# Hydrogen dissolved in niobium: the Lacher isotherm, its plateau and its critical point

## Model and conventions

I treat hydrogen in niobium as a lattice gas of $M$ equivalent interstitial sites, each empty or holding one H atom. The temperature is taken to lie above the ordering temperatures, so the atoms have no preferred sublattice. The filling is $\theta=N/M$ for $N$ dissolved atoms.

The gas is ideal H$_2$ at pressure $p$, with reference pressure $p_0$. I count all energies per H atom from half the chemical potential of H$_2$ at $p_0$ and the working temperature $T$. Since one molecule supplies two atoms, the gas then fixes the chemical potential of atomic hydrogen at

$$\mu=\tfrac12 kT\ln\frac{p}{p_0}. \qquad (1)$$

Let $g$ be the free energy of putting one atom on a given site of the empty lattice, on this scale. It includes the vibrations of the dissolved atom and may depend on $T$, but not on $\theta$ or $p$. The attraction between dissolved atoms enters in mean field: an atom added at filling $\theta$ costs $g-W\theta$, with $W>0$ independent of $T$. Integrating this cost over the filling gives

$$E(N)=gN-\frac{W N^2}{2M}. \qquad (2)$$

The factor $\tfrac12$ counts each pair once. The result to be derived is

$$\left(\frac{p}{p_0}\right)^{1/2}=\frac{\theta}{1-\theta}\,\exp\!\left(\frac{g-W\theta}{kT}\right),\qquad T_c=\frac{W}{4k}, \qquad (3)$$

with, for $T<T_c$, a plateau at

$$\left(\frac{p^*}{p_0}\right)^{1/2}=\exp\!\left(\frac{g-W/2}{kT}\right). \qquad (4)$$

## Route 1: count configurations, then draw the common tangent

**Isotherm.** There are $\binom{M}{N}$ ways to place the atoms, all with energy (2). For large $M$, Stirling's formula gives the free energy per site

$$f(\theta)=g\theta-\tfrac12W\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its derivative is the chemical potential of the dissolved atoms:

$$\mu=f'(\theta)=g-W\theta+kT\ln\frac{\theta}{1-\theta}.$$

I equate this to (1), divide by $kT$ and exponentiate. The isotherm in (3) follows for a homogeneous solution.

**Critical temperature.** The slope of the chemical potential is

$$f''(\theta)=\frac{kT}{\theta(1-\theta)}-W .$$

Because $\theta(1-\theta)\le\tfrac14$, with equality at $\theta=\tfrac12$, I have $f''\ge4kT-W$. For $kT>W/4$ the function $f$ is strictly convex, so splitting into two compositions raises the free energy and there is no plateau. At $kT=W/4$ the slope vanishes at the single point $\theta=\tfrac12$. For $kT<W/4$ it is negative around $\theta=\tfrac12$, and a homogeneous solution there is unstable. Hence $T_c=W/(4k)$ and $\theta_c=\tfrac12$.

**Plateau.** Below $T_c$ I subtract a straight line from $f$, which leaves the common-tangent construction unchanged:

$$\varphi(\theta)=f(\theta)-\left(g-\tfrac12W\right)\theta
=\tfrac12W\theta(1-\theta)+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

This function is symmetric under $\theta\to1-\theta$, so $\varphi'(\tfrac12)=0$. Going from $\theta=\tfrac12$ towards 1, $\varphi''=f''$ starts negative and changes sign once. So $\varphi'$ first falls below zero, then rises to $+\infty$, and crosses zero once on the way. That crossing is a minimum at some $\theta_+$, and symmetry supplies an equally deep one at $\theta_-=1-\theta_+$.

The horizontal line through both minima touches $\varphi$ at $\theta_\pm$ and lies below it elsewhere. It is the common tangent. Restoring the subtracted line, the common tangent of $f$ has slope

$$\mu^*=g-\tfrac12W .$$

For an overall filling between $\theta_-$ and $\theta_+$, a mixture of the two compositions has the lowest free energy, and its chemical potential stays at $\mu^*$. Inserting $\mu^*$ in (1) gives (4).

The condition $\varphi'(\theta_\pm)=0$ reads $kT\ln[\theta/(1-\theta)]=W(\theta-\tfrac12)$. With $\theta_\pm=\tfrac12(1\pm m)$ it becomes

$$m=\tanh\!\left(\frac{T_c}{T}\,m\right),\qquad m>0. \qquad (5)$$

## Route 2: sum over all fillings at fixed pressure

Here I use neither the configurational entropy nor a tangent. I hold $\mu$ fixed through (1) and sum over all occupations $n_i=0,1$, with $N=\sum_i n_i$ and $\beta=1/(kT)$:

$$\Xi=\sum_{\{n_i\}}\exp\!\left[\beta(\mu-g)N+\frac{\beta W N^2}{2M}\right].$$

**Decoupling the sites.** The square in the exponent couples every site to every other. A Gaussian integral makes it linear:

$$\exp\!\left(\frac{\beta WN^2}{2M}\right)=\sqrt{\frac{\beta WM}{2\pi}}\int_{-\infty}^{\infty}\!dx\;\exp\!\left(-\tfrac12\beta WMx^2+\beta WNx\right).$$

At fixed $x$ the sites are independent, and each contributes the factor $1+e^{\beta(\mu-g+Wx)}$. Therefore

$$\Xi=\sqrt{\frac{\beta WM}{2\pi}}\int_{-\infty}^{\infty}\!dx\;e^{M\Phi(x)},\qquad
\Phi(x)=-\tfrac12\beta Wx^2+\ln\!\left[1+e^{\beta(\mu-g+Wx)}\right].$$

**Isotherm.** By Laplace's method, $M^{-1}\ln\Xi$ tends to the largest value of $\Phi$ as $M\to\infty$. Setting $\Phi'(x)=0$ gives

$$x=\frac{1}{1+e^{-\beta(\mu-g+Wx)}} .$$

The mean filling is $\theta=(\beta M)^{-1}\,\partial\ln\Xi/\partial\mu$. Since $\Phi$ is stationary in $x$, the explicit $\mu$-dependence alone contributes, and where the maximiser is unique this gives $\theta=x$. Solving the stationarity condition for $\mu$,

$$e^{\beta\mu}=\frac{\theta}{1-\theta}\,e^{\beta(g-W\theta)} .$$

By (1) the left side is $(p/p_0)^{1/2}$, so this is the isotherm in (3).

**Which maximum wins.** I shift both variables, $\mu=g-\tfrac12W+\delta$ and $x=\tfrac12+y$, and use $\ln(1+e^u)=\tfrac12u+\ln(2\cosh\tfrac12u)$. The terms linear in $y$ cancel:

$$\Phi=\tfrac12\beta\delta-\tfrac18\beta W-\tfrac12\beta Wy^2+\ln\!\left[2\cosh\tfrac12\beta(\delta+Wy)\right].$$

For $\delta>0$ and $y>0$, $|\delta+Wy|>|\delta-Wy|$, so $\Phi$ is larger at $y$ than at $-y$. Its derivative at $y=0$ is positive as well. The maximiser therefore has $y>0$ and satisfies

$$y=\tfrac12\tanh\!\left[\tfrac12\beta(\delta+Wy)\right].$$

The right side is concave for $y>0$ and positive at $y=0$, so there is one such solution. For $\delta<0$ the same argument gives one solution with $y<0$.

**Critical point and plateau.** Now let $\delta\to0^+$. The solution falls continuously to the largest root of $y=\tfrac12\tanh(\tfrac12\beta Wy)$. The right side has initial slope $\tfrac14\beta W$ and is concave for $y>0$, so a positive root exists if and only if $\beta W>4$.

- For $kT\ge W/4$ the limit is $y=0$ from both sides, and the filling passes continuously through $\tfrac12$.
- For $kT<W/4$ the filling jumps from $\tfrac12-y_+$ to $\tfrac12+y_+$ as $\delta$ passes through zero, where $y_+$ is the positive root.

This again gives $T_c=W/(4k)$. The jump sits at $\delta=0$, that is at $\mu^*=g-\tfrac12W$, which is (4). With $m=2y_+$ the equation for the root becomes (5). At $\delta=0$ both maxima are equally high, so a collection of macroscopic regions at $p^*$ can have any mean filling between the two ends of the jump: the plateau.

## Numbers for the model

I take $T=$ 400 K and $p_0=$ 10⁵ Pa, with assumed parameters $W=$ 0.15 eV and, at this temperature, $g=$ −0.1 eV. What follows belongs to this model and is no measured property of niobium.

| Quantity | Source | Value |
|---|---|---|
| Critical temperature | (3) | 435 K |
| Dilute end of the plateau, $\theta_-$ | (5) | 0.262 |
| Concentrated end, $\theta_+$ | (5) | 0.738 |
| Plateau pressure $p^*$ | (4) | 3.89 Pa |

The working temperature lies below $T_c$, so the plateau exists. Putting either $\theta_-$ or $\theta_+$ into the isotherm returns the same $p^*$.

At 400 K the equilibrium isotherm is flat from $\theta_-$ to $\theta_+$, whereas that of a homogeneous solution first rises above the plateau and then dips below it; at $T_c$ the pressure rises with filling throughout, levelling off only at $\theta=\tfrac12$. Each pressure is divided by its value at $\theta=\tfrac12$ and the same temperature, which removes $g$ and makes the plateau lie at 1, and $W=$ 0.15 eV is held fixed.

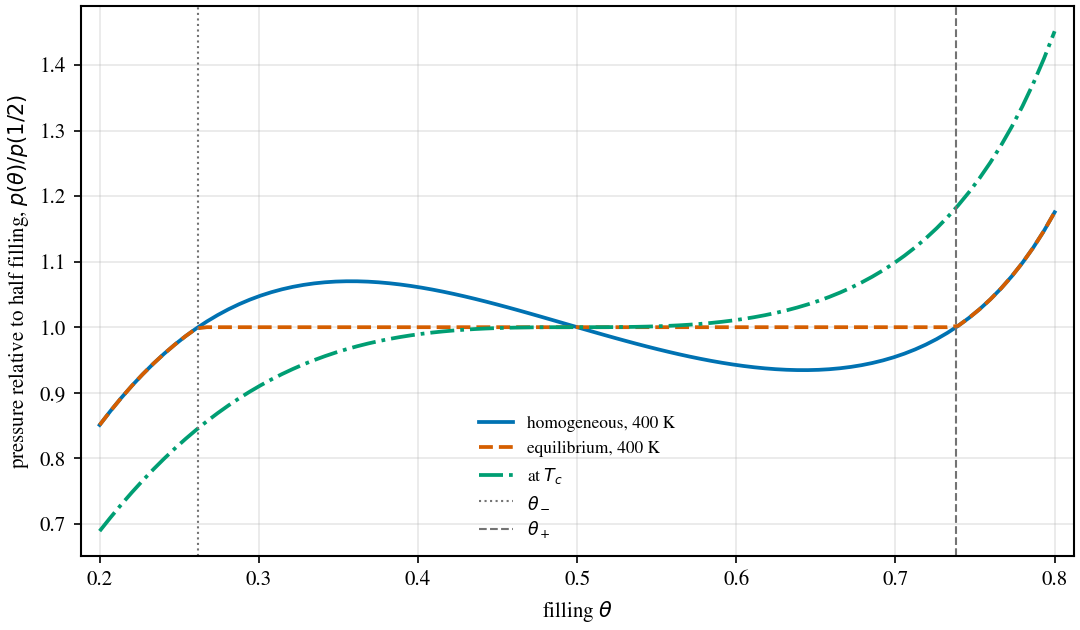

## What each route assumes

**Both routes** assume ideal H$_2$ in equilibrium with the solid, equivalent sites with at most one atom each, no sublattice order, a $g$ independent of filling and pressure, and the mean-field energy (2) with constant $W>0$. Both take $M\to\infty$.

**Route 1** further assumes that the crystal can divide into macroscopic regions, that (2) holds in each region with that region's own filling, and that the boundary between them costs no free energy per site in the limit of large $M$. Coherency strain between the regions is left out. These premises justify the common tangent. The isotherm of a homogeneous solution does not need them.

**Route 2** assumes that (2) holds for every configuration of the whole crystal, so each pair of atoms attracts equally at any distance. It also assumes that the crystal exchanges atoms freely with gas at fixed pressure and reaches the highest maximum of $\Phi$, without being held in a lower one. It needs no boundary between phases: the transition appears as a jump in filling at $p^*$. The Gaussian step requires $W>0$.